# Appendix A. Oxide thickness from corona charge and Kelvin-probe readings

Ions from a corona discharge leave a charge $Q$ per unit area on an SiO$_2$ film on n-type silicon, and a Kelvin probe reads the voltage $V$ of the charged surface without touching it. The film thickness $d$ and a voltage offset $V_0$ are to be inferred, with their uncertainties, from a series of such readings.

## A.1 Premises and data

The stack is planar and laterally uniform, and the grounded silicon is in equilibrium at $T$ = 300 K. The oxide does not leak and contains no charge. The interface has no traps; a fixed interface charge is treated as an error in Section A.4. The probe nulls the field in the air gap, so the silicon carries the countercharge $-Q$. The reading rises as the surface becomes more positive, and the constant $V_0$ contains the work-function difference between probe and substrate.

The silicon is semi-infinite, with fully ionised donors of density $N$ and classical electrons obeying Boltzmann statistics. Holes are omitted. Its permittivity is $\varepsilon_s$ = 11.7 $\varepsilon_0$ (compiled value, Ioffe Institute). We assume $N$ = 1.0 × 10¹⁵ cm$^{-3}$ and an oxide permittivity $\varepsilon_{ox}$ = 3.9 $\varepsilon_0$, so the inferred thickness is that of this model. The elementary charge is $q$, and $v_T=k_BT/q$.

The eight readings below were made up for this exercise and rounded to the nearest millivolt. They have independent errors of standard deviation $\sigma_V$ = 2 mV. The doses are cumulative, positive and known up to a common calibration factor.

| $i$ | $Q_i/q$ (cm$^{-2}$) | $V_i$ (mV) |
|---|---|---|
| 1 | 4.0 × 10¹¹ | 96 |
| 2 | 6.0 × 10¹¹ | 209 |
| 3 | 8.0 × 10¹¹ | 314 |
| 4 | 1.0 × 10¹² | 420 |
| 5 | 1.2 × 10¹² | 526 |
| 6 | 1.4 × 10¹² | 624 |
| 7 | 1.6 × 10¹² | 726 |
| 8 | 1.8 × 10¹² | 822 |

## A.2 The forward problem

By Gauss's law the oxide drops the voltage $V_{ox}=Qd/\varepsilon_{ox}$. Let $\psi$ be the potential in the silicon relative to the bulk, $\psi_s$ its surface value, and $C_s=dQ/d\psi_s$ the space-charge capacitance per area. Then

$$V=V_0+\frac{d}{\varepsilon_{ox}}Q+\psi_s,\qquad \frac{dV}{dQ}=\frac{d}{\varepsilon_{ox}}+\frac{1}{C_s}.\tag{A1}$$

Positive $Q$ makes $\psi_s$ positive and accumulates electrons. With $u=\psi/v_T$ and primes for derivatives with respect to depth, Poisson's equation is $\varepsilon_s\psi''=qN(e^u-1)$. We multiply by $\psi'$ and integrate from the bulk, where $\psi=\psi'=0$, to the surface, where $-\varepsilon_s\psi'=Q$ and $u=u_s$:

$$Q^2=Q_0^2\,(e^{u_s}-u_s-1),\qquad Q_0=\sqrt{2\varepsilon_sk_BTN}.\tag{A2}$$

Here $Q_0/q$ = 1.83 × 10¹⁰ cm$^{-2}$. Differentiating (A2) and substituting $e^{u_s}-1=Q^2/Q_0^2+u_s$ gives

$$\frac{1}{C_s}=\frac{2v_T/Q}{1+u_sQ_0^2/Q^2}<\frac{2v_T}{Q}.\tag{A3}$$

The local slope therefore overestimates the thickness by a bounded fraction $f$:

$$\varepsilon_{ox}\frac{dV}{dQ}=d\,(1+f),\qquad 0<f=\frac{\varepsilon_{ox}}{d\,C_s}<\frac{2v_T}{V_{ox}}.\tag{A4}$$

The rule $d=\varepsilon_{ox}\,dV/dQ$ follows when the accumulation is strong enough that $V_{ox}\gg 2v_T$, where $2v_T$ = 51.7 mV.

To keep the silicon term in the analysis, we take the logarithm of (A2):

$$\psi_s=2v_T\ln\frac{Q}{Q_0}+r,\qquad r=-v_T\ln\left[1-(1+u_s)e^{-u_s}\right].\tag{A5}$$

Since $(1+u_s)e^{-u_s}$ decreases for $u_s>0$, the remainder $r$ is largest at the smallest dose, where it is 0.39 mV. The fit drops $r$, and Section A.4 gives the resulting bias.

## A.3 Inversion

Define $L_i=\ln(Q_i/Q_0)$ and the corrected readings $y_i=V_i-2v_TL_i$. By (A1) and (A5) these follow the straight line $y=V_0+Qd/\varepsilon_{ox}$. Let a bar denote the mean over the eight points, and let $S_{XY}=\sum_i(X_i-\bar X)(Y_i-\bar Y)$. Minimising the sum of squared residuals gives the estimates

$$\hat d=\varepsilon_{ox}\sum_iw_iy_i,\qquad \hat V_0=\bar y-\frac{\bar Q\,\hat d}{\varepsilon_{ox}},\qquad w_i=\frac{Q_i-\bar Q}{S_{QQ}}.\tag{A6}$$

The weights obey $\sum_i w_i=0$, $\sum_i w_iQ_i=1$ and $\sum_i w_i^2=1/S_{QQ}$. By the first identity, a constant added to every $y_i$ leaves $\hat d$ unchanged. The doping and the silicon permittivity, which enter through $Q_0$, thus affect $\hat V_0$ but not $\hat d$.

The data yield $\hat d$ = 10.02 nm and $\hat V_0$ = -250.6 mV. The sum of squared residuals divided by $\sigma_V^2$ is $\chi^2$ = 5.1, for six degrees of freedom.

A straight line through the uncorrected readings gives instead

$$d_{\rm raw}=\varepsilon_{ox}\sum_iw_iV_i=\hat d+\Delta,\qquad \Delta=2v_T\,\varepsilon_{ox}\sum_iw_iL_i.\tag{A7}$$

This is $d_{\rm raw}$ = 11.17 nm, with $\chi^2$ = 53. The excess $\Delta$ = 1.15 nm is set by the doses, the temperature and $\varepsilon_{ox}$, and is independent of the thickness. Even the local slope at the largest dose is too high by $f$ = 6.2 %, according to (A3) and (A4).

The plot below shows the readings $V_i$ and the corrected readings $y_i$ against the dose, each with its least-squares line, for $T$ = 300 K and $N$ = 1.0 × 10¹⁵ cm$^{-3}$. Both sets look nearly straight, but the silicon term $2v_TL_i$ that separates them grows from 160 mV to 237 mV, which makes the upper line steeper by 11 %. The lower line has the slope $\hat d/\varepsilon_{ox}$ and meets $Q=0$ at $\hat V_0$.

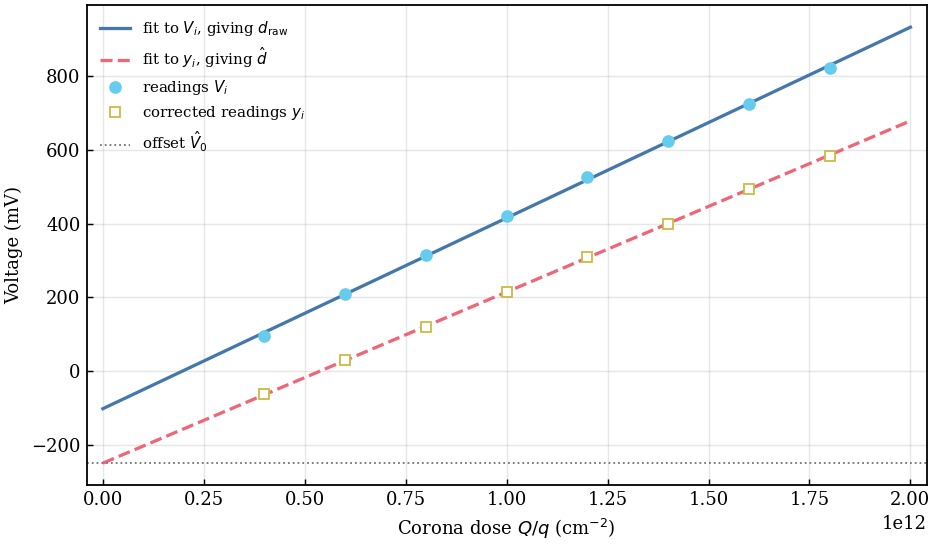

## A.4 Propagation of errors

The estimator (A6) is linear in the $y_i$, so perturbations $\delta y_i$ shift it by

$$\delta d=\varepsilon_{ox}\sum_iw_i\,\delta y_i.\tag{A8}$$

**Voltage noise.** Independent errors add in variance. Because $\sum_i w_i=0$, the mean $\bar y$ is uncorrelated with $\hat d$, and

$$\sigma_d=\frac{\varepsilon_{ox}\sigma_V}{\sqrt{S_{QQ}}},\qquad \sigma_{V_0}=\sigma_V\sqrt{\frac18+\frac{\bar Q^2}{S_{QQ}}}.\tag{A9}$$

The values are 0.033 nm and 1.8 mV.

**Dose calibration.** If the true doses are $(1+\eta)Q_i$, then $\delta y_i=\eta Q_id/\varepsilon_{ox}+2v_T\ln(1+\eta)$. The second term is constant and drops out of (A8), leaving $\delta d=\eta d$.

**Oxide permittivity.** The fitted slope is the ratio $d/\varepsilon_{ox}$. Using a permittivity $1+\xi$ times the true one gives $\delta d=\xi d$.

**Temperature.** If the true temperature is $T+\delta T$, then $\delta y_i=2v_TL_i\,\delta T/T$ plus a constant from the change in $Q_0$. Comparison with (A7) gives $\delta d=\Delta\,\delta T/T$.

**Fixed interface charge.** A sheet charge $Q_f$ at the interface leaves the oxide field unchanged and replaces $Q$ by $Q+Q_f$ in (A2) and (A5). Hence $\delta y_i=2v_T\ln(1+Q_f/Q_i)$, and to first order in $Q_f/Q_i$

$$\delta d=2v_T\,\varepsilon_{ox}Q_f\sum_i\frac{w_i}{Q_i}.\tag{A10}$$

The sum is negative, so a positive $Q_f$ lowers the estimate.

**Dropped remainder.** Setting $\delta y_i=r_i$ in (A8) gives a bias of −0.0045 nm, less than a fifth of $\sigma_d$ in magnitude.

For the error budget we take $\eta$, $\xi$, $\delta T$ and $Q_f$ to have zero mean and to be independent of one another and of the voltage noise, with the assumed standard deviations listed here.

| Source | Standard deviation | Contribution to the uncertainty of $\hat d$ (nm) |
|---|---|---|
| Voltage noise | 2 mV | 0.033 |
| Dose calibration | 1.0 % (assumed) | 0.100 |
| Oxide permittivity | 1.0 % (assumed) | 0.100 |
| Temperature | 3 K (assumed) | 0.011 |
| Fixed charge, $Q_f/q$ | 2.0 × 10¹⁰ cm$^{-2}$ (assumed) | 0.027 |

Addition in quadrature gives

**$d$ = (10.02 ± 0.15) nm.**

The two scale errors $\eta$ and $\xi$ supply 91 % of the variance. They leave the corrected readings on a straight line, so the residuals cannot reveal them. Their contributions do not depend on the weights, so further readings cannot reduce them. The space-charge correction $\Delta$ is 7.7 times the combined uncertainty.

## A.5 Testing the space-charge term

The coefficient $2v_T$ can be checked against the data by fitting $V=V_0+aQ+bL$ with $b$ free. Eliminating $V_0$ leaves the normal equations $S_{QQ}a+S_{QL}b=S_{QV}$ and $S_{QL}a+S_{LL}b=S_{LV}$. With $D=S_{QQ}S_{LL}-S_{QL}^2$, their solution is

$$a=\frac{S_{LL}S_{QV}-S_{QL}S_{LV}}{D},\qquad b=\frac{S_{QQ}S_{LV}-S_{QL}S_{QV}}{D}.\tag{A11}$$

The covariance matrix from voltage noise is $\sigma_V^2$ times the inverse of the normal matrix, so

$$\sigma_a^2=\frac{\sigma_V^2}{S_{QQ}(1-\rho^2)},\qquad \sigma_b^2=\frac{\sigma_V^2}{S_{LL}(1-\rho^2)},\qquad \rho=\frac{S_{QL}}{\sqrt{S_{QQ}S_{LL}}}.\tag{A12}$$

The result $b$ = (48.4 ± 7.0) mV agrees with $2v_T$ within one standard deviation. The thickness becomes $\varepsilon_{ox}a$ = (10.09 ± 0.16) nm, where the uncertainty is that from voltage noise. Over these doses $Q$ and $L$ have the correlation $\rho$ = 0.978, so freeing $b$ multiplies the noise error of the thickness by $(1-\rho^2)^{-1/2}$ = 4.8.

The readings were made from (A1) and (A2) with the assumed values $d$ = 10 nm and $V_0$ = −250 mV, with scatter added before rounding. The estimates (A6) recover both within the standard deviations (A9).